# N-layer Bernal graphene: limits, scaling and crossovers of the bands without trigonal warping

## 1. Model and quantised $\Gamma$

**Premises.** Each of the $N\ge2$ layers has a site D, which lies on the interlayer bond axis, and a site Y, which does not. The in-plane wave vector $\kappa$ is measured from the zone-corner edge, and matrix elements are kept to first order in $s=\sqrt3\,a\kappa/2$. The couplings are

- D–Y in one layer: $-\gamma_0 s$; D–Y in adjacent layers: $+\gamma_4 s$;
- D–D in adjacent layers: $\gamma_1$; Y–Y in adjacent layers: $\gamma_3=0$;
- two layers apart: $\gamma_5/2$ for D–D and $\gamma_2/2$ for Y–Y.

The D–Y elements carry a phase $e^{\pm i\alpha}$, where $\alpha$ is the polar angle of $\boldsymbol\kappa$. The sign depends on whether the layer of Y is odd or even, so the phase is absorbed into the Y orbitals.

Let $T$ have ones between adjacent layers and zeros elsewhere. Then $T^2=P+\mathrm{diag}(1,2,\dots,2,1)$, where $P$ connects layers two apart. The site energies are taken as $\gamma_2$ for Y and $\Delta+\gamma_5$ for D in inner layers, and as $\gamma_2/2$ and $\Delta+\gamma_5/2$ in the two outer layers. With this surface condition every block of the Hamiltonian is a polynomial in $T$:

$$H=\begin{pmatrix}\Delta+\gamma_1T+\tfrac12\gamma_5T^2 & -s(\gamma_0-\gamma_4T)\\ -s(\gamma_0-\gamma_4T)&\tfrac12\gamma_2T^2\end{pmatrix}.$$

The eigenvectors of $T$ are $\sin[\pi mj/(N+1)]$ in layer $j$, with eigenvalues

$$\Gamma_m=2\cos\frac{\pi m}{N+1},\qquad m=1,\dots,N .$$

The film therefore splits into $N$ two-by-two problems. Define

$$E_D=\Delta+\gamma_1\Gamma+\tfrac12\gamma_5\Gamma^2,\quad E_3=\tfrac12\gamma_2\Gamma^2,\quad U=E_D-E_3,\quad g=|\gamma_0-\gamma_4\Gamma| .$$

**Result.**

$$E=\frac{E_D+E_3}{2}\pm\sqrt{\frac{U^2}{4}+g^2s^2}.$$

Write $\Gamma=\sigma G$ with $G\ge0$, $\sigma=\pm1$ and $\nu=\gamma_4G/\gamma_0$. The sign $\sigma=+1$ gives $E_D=E_1$ with the factor $1-\nu$, and $\sigma=-1$ gives $E_D=E_2$ with the factor $1+\nu$. In the bulk, $G=2\cos(k_zc/2)$, where $c$ is twice the layer spacing. Point K has $G=2$ and point H has $G=0$.

**Parameters.** The numbers below are for a model film with $N=5$ and assumed values $\gamma_0=$ 3 eV, $\gamma_1=$ 0.4 eV, $\gamma_2=$ −0.02 eV, $\gamma_4=$ 0.15 eV, $\gamma_5=$ 0.04 eV, $\Delta=$ 0.02 eV and $a=$ 0.25 nm.

## 2. Dimensional analysis

The energies supply one unit, $\gamma_0$, and the lattice supplies one length, $a$. Hence $E/\gamma_0$ depends on $a\kappa$, $\Gamma$ and the ratios of the other energies to $\gamma_0$. The corresponding units of mass and velocity are

$$m_0=\frac{2\hbar^2}{3a^2\gamma_0},\qquad v_0=\frac{\sqrt3\,a\gamma_0}{2\hbar}.$$

The model values are $m_0=$ 0.271 electron masses and $v_0=$ 9.87 × 10⁵ m/s.

For $U\ne0$ and $g\neq0$, each block reduces further to one variable:

$$x=\frac{2gs}{|U|},\qquad E-\frac{E_D+E_3}{2}=\pm\frac{|U|}{2}\sqrt{1+x^2}.$$

All blocks thus share one curve, with energy scale $|U|/2$ and wave-vector scale

$$\kappa^*=\frac{|U|}{\sqrt3\,a\,g}.$$

## 3. Small and large wave vector

The branch that starts at $E_3$ is $E=E_3+\tfrac12U(1-\sqrt{1+x^2})$ for either sign of $U$.

**Small $x$.** Expansion of the root gives

$$E=E_3-\frac{g^2s^2}{U}+\frac{g^4s^4}{U^3}+\dots$$

The quartic term is $-x^2/4$ times the quadratic one. Equating the magnitude of the quadratic term to $\hbar^2\kappa^2/2m$ gives

$$m=\frac{2\hbar^2|U|}{3a^2g^2}=m_0\,\frac{|U|/\gamma_0}{(1-\sigma\nu)^2}.$$

The branch bends down (holes) for $U>0$ and up (electrons) for $U<0$.

**Large $x$.** Here

$$E=\frac{E_D+E_3}{2}\pm\left(gs+\frac{U^2}{8gs}+\dots\right),$$

so the speed tends to $v_0|1-\sigma\nu|$.

**Crossover.** The two terms under the root are equal at $x=1$, that is at $\kappa=\kappa^*$. The branch has then moved by $(\sqrt2-1)|U|/2$ from $E_3$.

The full branch is compared with its leading forms at small and large $x$, all drawn as the scaled shift $2(E-E_3)/U$, which is the same function of $x$ for every block with $U\ne0$ and $g\ne0$. The parabola follows the branch at small $x$ but overstates the shift by 21 % at the crossover $x=1$. Beyond it the parabola departs quickly, while the branch approaches the straight line.

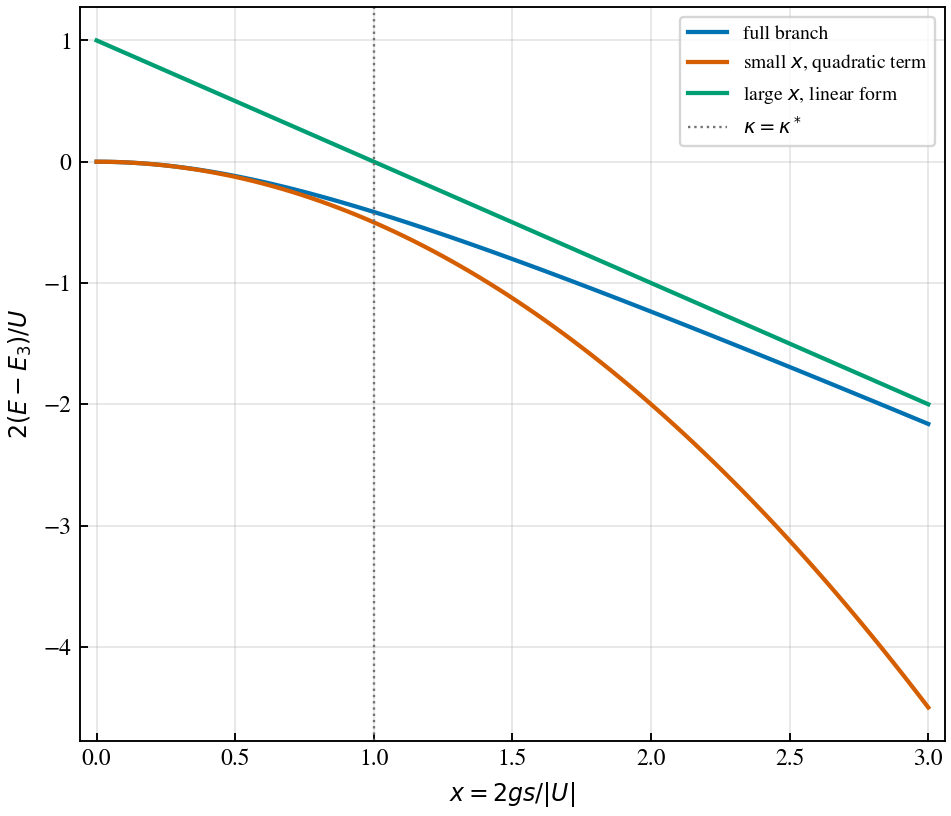

For $N=5$, $\Gamma$ takes the values $\pm\sqrt3$, $\pm1$ and $0$:

| $\Gamma$ | $E_3$ (meV) | $U$ (meV) | $m$ (electron masses) | $\kappa^*$ (nm$^{-1}$) | carriers |
|---|---|---|---|---|---|
| $-\sqrt3$ | −30 | −583 | 0.0446 | 0.413 | electrons |
| $-1$ | −10 | −350 | 0.0287 | 0.257 | electrons |
| $0$ | 0 | 20 | 0.00181 | 0.0154 | holes |
| $1$ | −10 | 450 | 0.0450 | 0.365 | holes |
| $\sqrt3$ | −30 | 803 | 0.0869 | 0.677 | holes |

## 4. Small and large band parameters

For $G>0$ and $\gamma_1>0$, collect the terms of $U$ that are even in $\Gamma$:

$$\beta=\gamma_5-\gamma_2,\qquad D=\Delta+\tfrac12\beta G^2,\qquad \delta=\frac{D}{\gamma_1G},\qquad U=\gamma_1G(\sigma+\delta).$$

Take $D>0$.

**Large $\gamma_1$, or small $\Delta$ and $\beta$: $\delta\ll1$.** For $\nu\ll1$ as well,

$$m=m_0\frac{\gamma_1G}{\gamma_0}\,[1+\sigma(\delta+2\nu)+\dots].$$

The mass is proportional to $\gamma_1$. The corrections have opposite signs for electrons and holes, so

$$\ln\frac{m_e}{m_h}=\ln\frac{1-\delta}{1+\delta}+2\ln\frac{1-\nu}{1+\nu}=-2\delta-4\nu+\dots,$$

with no quadratic term. For the pair $G=\sqrt3$ the parameters are $\delta=$ 0.159 and $\nu=$ 0.0866. The leading form gives $m_e/m_h=$ 0.515, and the full mass formula gives 0.513.

**Small $\gamma_1$, or large $\Delta$ or $\beta$: $\delta\gg1$.** For $\nu\ll1$,

$$m=m_0\frac{D}{\gamma_0}\,[1+\sigma(1/\delta+2\nu)+\dots].$$

Both signs of $\sigma$ now have $U>0$, so both branches from $E_3$ bend down.

**Crossover $\delta=1$.** The block $\sigma=-1$ has $U=0$. Its mass vanishes and its bands are the cone $E=E_3\pm gs$.

**Small $\gamma_4$, or large $\gamma_0$: $\nu\ll1$.** The factor in the mass is $(1-\sigma\nu)^{-2}=1+2\sigma\nu+\dots$, and at fixed $U$ the mass falls as $\gamma_0^{-2}$.

**Large $\gamma_4$, or small $\gamma_0$: $\nu\gg1$.** The same factor becomes $\nu^{-2}(1+2\sigma/\nu+\dots)$. The leading mass is

$$m=\frac{2\hbar^2|U|}{3a^2\gamma_4^2G^2},$$

which is independent of $\gamma_0$.

**Crossover $\nu=1$.** The block $\sigma=+1$ has $g=0$, and both of its bands are flat, at $E_D$ and $E_3$.

For the pair $G=\sqrt3$, changing one parameter while the others keep their assumed values gives these crossovers:

| Parameter | Condition | Crossover value (eV) |
|---|---|---|
| $\gamma_1$ | $\gamma_1=D/G$ | 0.0635 |
| $\Delta$ | $\Delta=\gamma_1G-\beta G^2/2$ | 0.603 |
| $\beta$ | $\beta=2(\gamma_1G-\Delta)/G^2$ | 0.449 |
| $-\gamma_2$ | $-\gamma_2=\beta_{\rm cross}-\gamma_5$ | 0.409 |
| $\gamma_5$ | $\gamma_5=\beta_{\rm cross}+\gamma_2$ | 0.429 |
| $\gamma_4$ | $\gamma_4=\gamma_0/G$ | 1.73 |
| $\gamma_0$ | $\gamma_0=\gamma_4G$ | 0.260 |

## 5. From K to H, and from few layers to many

**Near H.** For $\Delta>0$, expansion of the mass in signed $\Gamma$ gives

$$m=m_H\left[1+\left(\frac{\gamma_1}{\Delta}+\frac{2\gamma_4}{\gamma_0}\right)\Gamma+\dots\right],\qquad m_H=m_0\frac{\Delta}{\gamma_0}.$$

At H itself the bands are those of a Dirac particle with gap $\Delta$. The gap closes at the negative root of $U$,

$$\Gamma_0=-\frac{2\Delta}{\gamma_1+\sqrt{\gamma_1^2-2\beta\Delta}}=-\frac{\Delta}{\gamma_1}+\dots,$$

which is −0.0502 for the assumed parameters.

The smallest nonzero $G$ of the film is $2\sin[p\pi/(2N+2)]$, with $p=1$ for even $N$ and $p=2$ for odd $N$. For many layers it tends to $p\pi/(N+1)$. Setting $\gamma_1G=\Delta$ locates the crossover to leading order in $\Delta/\gamma_1$:

$$N+1=\frac{p\pi\gamma_1}{\Delta}.$$

This is 62.8 for even and 126 for odd $N$. For $1\ll N+1\ll p\pi\gamma_1/\Delta$, the mass of this pair is $m_0p\pi\gamma_1/[\gamma_0(N+1)]$ to leading order. For $N+1\gg p\pi\gamma_1/\Delta$ it tends to $m_H$. The five-layer film lies below the crossover.

**Near K.** The outermost blocks have $G=2\cos[\pi/(N+1)]=2-\pi^2/(N+1)^2+\dots$. Differentiating $\ln m$ for the electron block gives

$$m_e=m_K\left[1-\frac{B\pi^2}{(N+1)^2}+\dots\right],\qquad B=\frac{2\beta-\gamma_1}{\Delta-2\gamma_1+2\beta}-\frac{2\gamma_4}{\gamma_0+2\gamma_4}.$$

With $B=$ 0.333, the correction term reaches one at $N+1=$ 1.81, below the smallest value 3 that a film with $N\ge2$ has. The bulk electron mass at K is $m_K=$ 0.0493 electron masses, against $m_H=$ 0.00181 at H. The carriers are heavier at K.

## 6. Band overlap

In each block the lower band has its top at $\min(E_D,E_3)$ and the upper band has its bottom at $\max(E_D,E_3)$, both at $\kappa=0$. The overlap $W$ is the highest top minus the lowest bottom.

Take $\gamma_1,\Delta,\beta>0$, $\gamma_2<0$, and $U<0$ at $\Gamma=-1$ and $\Gamma=-2$, as the assumed parameters satisfy. Since $U$ is convex in $\Gamma$, it is negative throughout $-2\le\Gamma\le-1$, where the outermost negative $\Gamma$ lies. The lowest bottom is therefore $E_3$ at the largest $G$. Since $U>0$ for $\Gamma\ge0$, the highest top is $E_3$ at the smallest $G$. With $\theta=\pi/(N+1)$,

$$W_{\rm odd}=2|\gamma_2|\cos^2\theta=2|\gamma_2|\,(1-\theta^2+\dots),$$

$$W_{\rm even}=2|\gamma_2|\left(\cos^2\theta-\sin^2\tfrac{\theta}{2}\right)=2|\gamma_2|\left(1-\tfrac54\theta^2+\dots\right).$$

**Few layers.** $W=0$ for $N=2$ and $W=|\gamma_2|$ for $N=3$.

**Many layers.** $W$ tends to the bulk overlap $2|\gamma_2|$, with a deficit that falls as $(N+1)^{-2}$.

**Crossover.** Half the bulk overlap is reached at $N=3$ in the odd series. In the even series the condition is $\cos\theta=(\sqrt{17}-1)/4$, or $N+1=$ 4.65, so $N=4$ is the first even film beyond it.

**Numbers.** The overlap is 30 meV for $N=5$, 30.5 meV for $N=6$ and 40 meV in the bulk. At fixed $N$ it is linear in $|\gamma_2|$ as long as the stated sign conditions hold. For $N=5$, once $|\gamma_2|$ exceeds its crossover value in section 4, the upper band of the outermost negative block starts at $E_D$ instead of $E_3$.